# Deposition flux for the 15 µm terraces

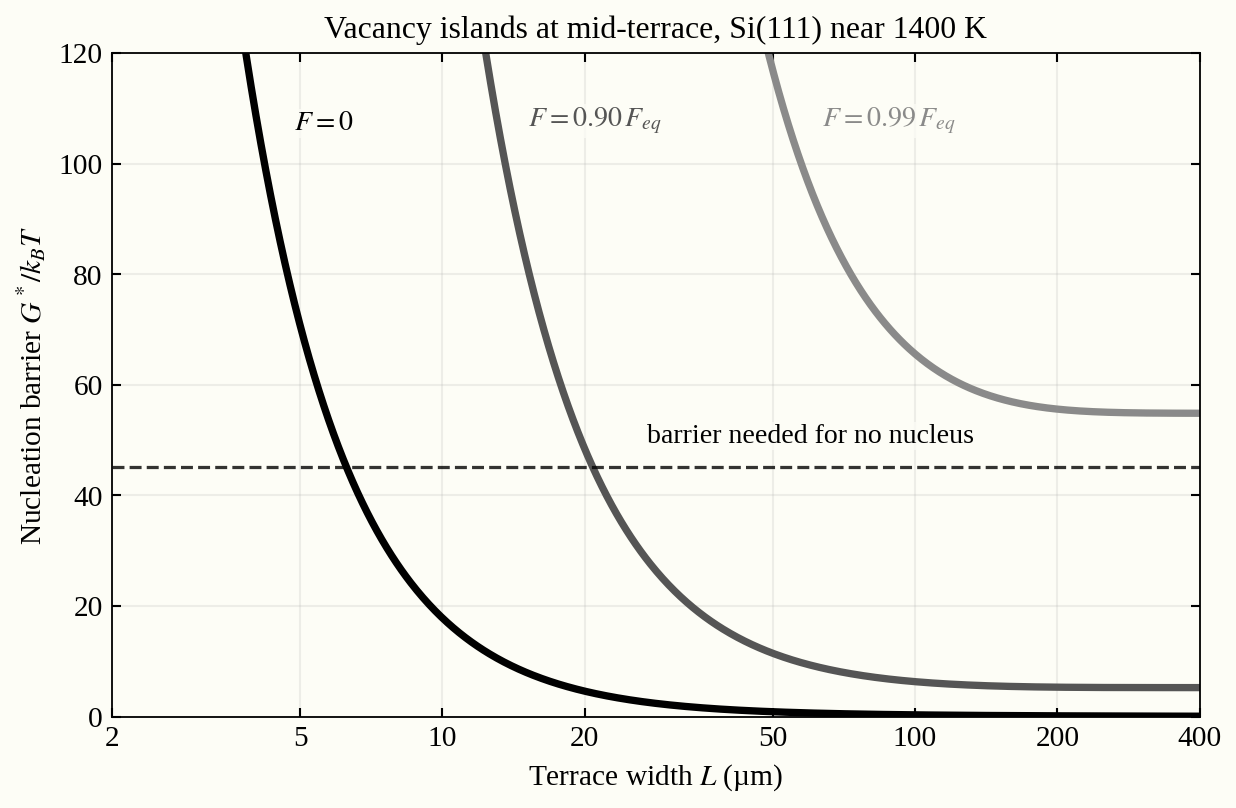

Hi Nomvula,

Run the 15 µm terraces with deposition at 90% of $F_{eq}$, the flux that balances desorption at equilibrium. You don't need 99%.

Go up from 15 µm on the horizontal axis, a little right of midway between the 10 and 20 marks. Without deposition (black), the barrier to forming a vacancy island is below $10\,k_BT$, far under the dashed line. On the dark grey curve it is about $80\,k_BT$, so the terrace should stay free of islands while its steps retreat.

The steps provide much of this protection. They hold the adatom coverage beside them at its equilibrium value, and diffusion carries that supply inwards. On a narrow terrace, the relative shortage of adatoms at the middle is approximately

$$s \approx \left(1-\frac{F}{F_{eq}}\right)\frac{L^2}{8x_s^2},$$

where $F$ is the deposition flux, $L$ the terrace width and $x_s = 20$ µm the distance an adatom diffuses before it desorbs. The barrier goes as $1/s$ when $s$ is small. Cutting the uncompensated flux tenfold should therefore let the terrace be $\sqrt{10}\approx 3.2$ times wider at the same barrier. Check this with the two crossings of the dashed line. The dark grey one is also your maximum width at 90%.

If you later move to wider terraces, look at the right-hand end of the light grey curve. It levels off because the middle of a very wide terrace no longer feels the steps, and the shortage there is simply $1-F/F_{eq}$. At 99% that is 1%, and the plateau is near $55\,k_BT$. The dashed line is at $45\,k_BT$, so the largest shortage that passes at any width is about

$$1\%\times\frac{55}{45}\approx1.2\%,$$

or a flux of about 98.8% of $F_{eq}$.

I wouldn't run that close to the limit. The dashed line allows for one adatom lifetime and an area of $x_s^2$, whereas a real terrace is exposed until the next step sweeps across it. For a 100 µm terrace at 99%, that raises the requirement to 52–55 $k_BT$.

The curves come from classical nucleation theory with a steady diffusion profile and rough parameters for Si(111) near 1400 K. The step energy matters most, since the barrier scales with its square: if it were a quarter lower, your $80\,k_BT$ would drop to about 45, right at the line. If you have a better value for it, rescale the barrier before you fix the flux.

Best,
Mateo